\section{Why lateral vacuum does not converge a charged wire}

A dopant in a semiconducting carbon nanotube channel carries charge $q$. The calculation repeats the tube along its axis with period $L_z$, so there is one dopant in each period, and a uniform background of opposite charge makes the cell neutral. The question is how the electrostatic energy per period depends on the vacuum around the tube. A model with two axial Fourier modes answers it in closed form: the mean charge gives a logarithm of the cell radius, and the ripple carries all the coupling between neighbouring wires.

\subsection{Model and conventions}

SI units are used. The premises are:
\begin{itemize}
\item The dopant charge sits on a cylindrical shell of radius $a$, spread evenly around the circumference.
\item The background, or jellium, has uniform density and fills a coaxial cylinder of radius $R>a$.
\item The permittivity is $\varepsilon_0$ everywhere, and the charge distribution is rigid. Screening by the tube is left out.
\end{itemize}
The axial coordinate is $z$ and the distance from the axis is $r$. The charge per unit length on the shell is
\begin{equation}
\lambda(z)=\frac{q}{L_z}\left[1+c\cos kz\right],\qquad k=\frac{2\pi}{L_z},\qquad 0\le c\le 1 .
\label{eq:profile}
\end{equation}
The cosine integrates to zero over a period, so each period holds the charge $q$ for every $c$. The bound on $c$ keeps the density from changing sign. The natural energy unit is
\begin{equation}
\kappa=\frac{q^2}{4\pi\varepsilon_0L_z}.
\label{eq:kappa}
\end{equation}

The jellium does not depend on $z$, so it belongs to the mean mode. Products of the mean mode and the cosine integrate to zero over a period. The energy is therefore the sum of a mean part $E_0$ and a ripple part $E_1$.

\subsection{The mean charge gives the logarithm}

Write $\bar\lambda=q/L_z$. The jellium inside radius $r$ carries $-\bar\lambda r^2/R^2$ per unit length. Gauss's law gives the radial field
\begin{equation}
\mathcal{E}(r)=\frac{\bar\lambda}{2\pi\varepsilon_0}
\begin{cases}
-\,r/R^2, & r<a,\\[2pt]
1/r-r/R^2, & a<r<R,\\[2pt]
0, & r>R .
\end{cases}
\label{eq:field}
\end{equation}
The field energy in one period is
\begin{equation}
E_0=L_z\int_0^R\frac{\varepsilon_0}{2}\,\mathcal{E}^2\,2\pi r\,dr
=\kappa\left[\int_0^a\frac{r^3}{R^4}\,dr+\int_a^R\left(\frac1r-\frac{2r}{R^2}+\frac{r^3}{R^4}\right)dr\right].
\label{eq:fieldenergy}
\end{equation}
The two $r^3$ terms join into $1/4$. The middle term gives $-1+a^2/R^2$. Hence
\begin{equation}
E_0=\kappa\left[\ln\frac{R}{a}-\frac34+\frac{a^2}{R^2}\right].
\label{eq:mean}
\end{equation}

The terms can be read separately if each potential is set to zero at $r=R$. The shell acting on itself gives $\kappa\ln(R/a)$, the shell acting on the jellium gives $-\kappa(1-a^2/R^2)$, and the jellium acting on itself gives $\kappa/4$. The sum does not depend on the choice of zero, because the cell is neutral.

For $R\gg a$ the last term of Eq.~(\ref{eq:mean}) drops out and
\begin{equation}
E_0\simeq\frac{q^2}{4\pi\varepsilon_0L_z}\left[\ln\frac{R}{a}-\frac34\right].
\label{eq:thin}
\end{equation}
In a tight cell the last term has to stay. At $R=2a$ the bracket in Eq.~(\ref{eq:thin}) is negative, which a field energy cannot be, whereas Eq.~(\ref{eq:mean}) gives a positive value there.

The derivative of Eq.~(\ref{eq:mean}) with respect to $R$ is $\kappa(1/R-2a^2/R^3)$, which is positive for $R>\sqrt2\,a$. Beyond that radius every added layer of vacuum raises the energy, and the energy has no upper bound. Doubling the radius changes it by
\begin{equation}
E_0(2R)-E_0(R)=\kappa\left[\ln2-\frac{3a^2}{4R^2}\right].
\label{eq:double}
\end{equation}
The step tends to $\kappa\ln2$ and not to zero.

\subsection{The ripple does not see the cell radius}

In the charge-free regions the potential of the cosine mode has the form $g(r)\cos kz$, and $g$ obeys the modified Bessel equation of order zero. The solution that is finite on the axis, decays at large $r$ and is continuous at the shell is
\begin{equation}
\phi_1=A\,I_0(kr_<)\,K_0(kr_>)\cos kz,
\label{eq:phi1}
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $a$. The radial field must jump at the shell by the surface charge divided by $\varepsilon_0$, which is $c\bar\lambda\cos kz/(2\pi a\varepsilon_0)$. The identity $I_0'(x)K_0(x)-I_0(x)K_0'(x)=1/x$ makes the jump of Eq.~(\ref{eq:phi1}) equal to $(A/a)\cos kz$. Therefore $A=c\bar\lambda/(2\pi\varepsilon_0)$.

Half the integral of charge times potential over one period gives
\begin{equation}
E_1=\frac12\int_0^{L_z}c\bar\lambda\cos kz\;\phi_1(a,z)\,dz
=\kappa\,\frac{c^2}{2}\,I_0(ka)\,K_0(ka).
\label{eq:ripple}
\end{equation}
The complete energy of the two-mode model is
\begin{equation}
E=\kappa\left[\ln\frac{R}{a}-\frac34+\frac{a^2}{R^2}+\frac{c^2}{2}I_0(ka)K_0(ka)\right].
\label{eq:total}
\end{equation}
The radius $R$ appears in the mean part alone. Concentrating the charge along the axis shifts the energy but leaves the logarithm as it is.

\subsection{Two neighbouring wires}

Place a second, identical wire parallel to the first at axis spacing $D\ge2R$, so that the jellium cylinders do not overlap. Let its charge pattern be shifted by $s$ along $z$. By Eq.~(\ref{eq:field}) the mean mode has no field outside its own cylinder, so the mean charges of the two cells do not interact. What remains is ripple against ripple.

The second shell samples $\phi_1$ on a circle of radius $a$ whose centre lies a distance $D$ from the first axis. Averaged over circles about that centre, the radial factor of $\phi_1$ again obeys the modified Bessel equation and is finite at the centre. The average is therefore the value at the centre times $I_0(ka)$. The interaction energy per period is
\begin{equation}
W=\int_0^{L_z}c\bar\lambda\cos k(z-s)\;A\,I_0(ka)^2K_0(kD)\cos kz\;dz
=\kappa\,c^2\,I_0(ka)^2\,K_0\!\left(\frac{2\pi D}{L_z}\right)\cos ks .
\label{eq:pair}
\end{equation}
From $K_0(x)=\int_0^\infty e^{-x\cosh t}\,dt$ and $\cosh t\ge1+t^2/2$ it follows that
\begin{equation}
K_0(x)\le\sqrt{\frac{\pi}{2x}}\;e^{-x}.
\label{eq:bound}
\end{equation}
The coupling between wires thus dies at least exponentially in $D/L_z$. Wider vacuum removes the coupling between wires, and the same vacuum feeds the logarithm.

\subsection{Any axial profile}

A dopant charge that is symmetric about its centre has the Fourier series
\begin{equation}
\lambda(z)=\bar\lambda\left[1+\sum_{n\ge1}c_n\cos nkz\right].
\label{eq:series}
\end{equation}
Different harmonics are orthogonal over a period, so each one repeats the calculation above with $k$ replaced by $nk$:
\begin{equation}
E=\kappa\left[\ln\frac{R}{a}-\frac34+\frac{a^2}{R^2}+\frac12\sum_{n\ge1}c_n^2\,I_0(nka)K_0(nka)\right],
\label{eq:general}
\end{equation}
\begin{equation}
W=\kappa\sum_{n\ge1}c_n^2\,I_0(nka)^2\,K_0\!\left(\frac{2\pi nD}{L_z}\right)\cos nks .
\label{eq:generalpair}
\end{equation}
The two-mode model is this general statement cut after $n=1$. The cut leaves the dependence on $R$ untouched.

For a localised dopant, take a Gaussian of standard deviation $w$ along the axis, repeated with period $L_z$. Poisson summation gives
\begin{equation}
c_n=2\,e^{-n^2k^2w^2/2}.
\label{eq:gauss}
\end{equation}
Setting $c=c_1$ makes the two-mode model the first truncation of this dopant.

\subsection{The target: one isolated dopant}

The quantity wanted is the energy of one such Gaussian charge on the shell, without images and without jellium. Let $L_z\to\infty$ with $R/L_z$ held fixed. The mean part then vanishes as $\ln(L_z)/L_z$. The harmonics are spaced by $\Delta k=2\pi/L_z$, and their sum is a Riemann sum for
\begin{equation}
E_{\mathrm{iso}}=\frac{q^2}{4\pi\varepsilon_0}\,\frac1\pi\int_0^\infty e^{-k^2w^2}\,I_0(ka)\,K_0(ka)\,dk .
\label{eq:iso}
\end{equation}
In Eq.~(\ref{eq:iso}) $k$ is a continuous variable. The sum converges to the integral because the integrand is integrable and decreasing: $I_0(ka)K_0(ka)$ is the average of the decreasing function $K_0(2ka\sin(\theta/2))$ over the angle $\theta$ between two points of the shell.

The order of limits matters. Growing $R$ and $L_z$ together leads to $E_{\mathrm{iso}}$. Growing $R$ at fixed $L_z$ leads to infinity.

\subsection{Numbers}

Take a model tube with $q=+e$, an assumed shell radius $a=0.7$ nm and an assumed axial width $w=0.8$ nm. The axial period is $L_z=4$ nm. Then $\kappa=0.360$ eV, and Eq.~(\ref{eq:gauss}) gives $c=c_1=0.908$, which lies within the bound of Eq.~(\ref{eq:profile}). The isolated dopant has $E_{\mathrm{iso}}=0.717$ eV. The table lists the energy for four cell radii.

\begin{center}
\begin{tabular}{cccc}
\hline
$R$ (nm) & $E$, two modes (eV) & $E$, Gaussian (eV) & $E_{\mathrm{iso}}-E$, Gaussian (eV)\\
\hline
2 & 0.2240 & 0.2243 & 0.493\\
4 & 0.4405 & 0.4408 & 0.277\\
8 & 0.6817 & 0.6820 & 0.035\\
16 & 0.9292 & 0.9295 & -0.212\\
\hline
\end{tabular}
\end{center}

Three things can be read from the table.

First, the two energy columns differ by the same amount in every row, 0.305 meV. This is the contribution of the harmonics with $n\ge2$, which do not contain $R$.

Second, the successive steps are 0.216 eV, 0.241 eV and 0.247 eV. They grow towards $\kappa\ln2=0.250$ eV, as Eq.~(\ref{eq:double}) requires.

Third, the last column changes sign. The Gaussian energy passes the isolated value at $R=8.84$ nm and goes on rising. Agreement at that radius is a crossing, not convergence.

The coupling between wires behaves in the opposite way. Let two cells of the two-mode model touch, so that $D=2R$, with aligned charge patterns, $s=0$. At $R=2$ nm Eq.~(\ref{eq:pair}) gives $W=0.478$ meV. Doubling $R$ and $D$ reduces $W$ by a factor of 751, while the energy of each cell rises by the first step quoted above.

Now let both lengths grow, with $R=L_z/2$. For periods of 4 nm, 16 nm and 64 nm the Gaussian energy is 0.224 eV, 0.578 eV and 0.682 eV. These values approach $E_{\mathrm{iso}}$ from below.

The order of limits decides whether the energy converges, as the plot of the Gaussian energy against $R$ shows for a fixed period $L_z=4$ nm and for $L_z=2R$, both with $a=0.7$ nm and $w=0.8$ nm. At fixed period the energy crosses $E_{\mathrm{iso}}$ and keeps rising, whereas with both lengths growing together it approaches $E_{\mathrm{iso}}$ from below.

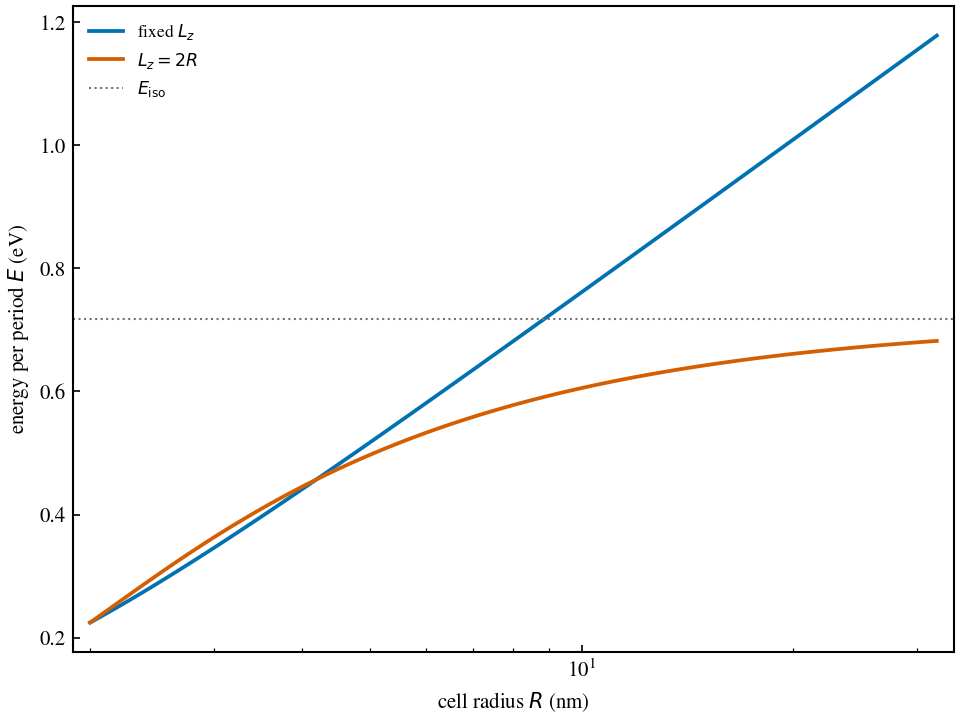

\subsection{Effect on a charge transition level}

Let the formation energy of the positive dopant be $B_++E(R)+E_F$ and that of the neutral dopant $B_0$. Here $E_F$ is the Fermi energy, and $B_+$ and $B_0$ are taken as independent of $R$. The $(+/0)$ level is the Fermi energy at which the two are equal:
\begin{equation}
\varepsilon(+/0)=B_0-B_+-E(R).
\label{eq:level}
\end{equation}
The level moves down by as much as $E$ moves up. Between the last two rows of the table it falls by 0.247 eV, although the dopant itself has not changed.

\subsection{Procedure}

Under the premises of the model, the finite-size error is removed as follows.
\begin{enumerate}
\item Choose $D/L_z$ large enough that $W$ from Eq.~(\ref{eq:generalpair}) lies below the tolerance.
\item Evaluate $E$ from Eq.~(\ref{eq:general}) for the cell in use, and $E_{\mathrm{iso}}$ from Eq.~(\ref{eq:iso}), with the same $a$ and $w$.
\item Add $E_{\mathrm{iso}}-E$ to the formation energy of the charged state.
\item Repeat with a second cell radius. The corrected energy must agree with the first one, because Eq.~(\ref{eq:general}) contains the whole dependence on $R$.
\end{enumerate}
The mean part scales as $q^2$, so a doubly charged dopant with the same profile needs four times the correction.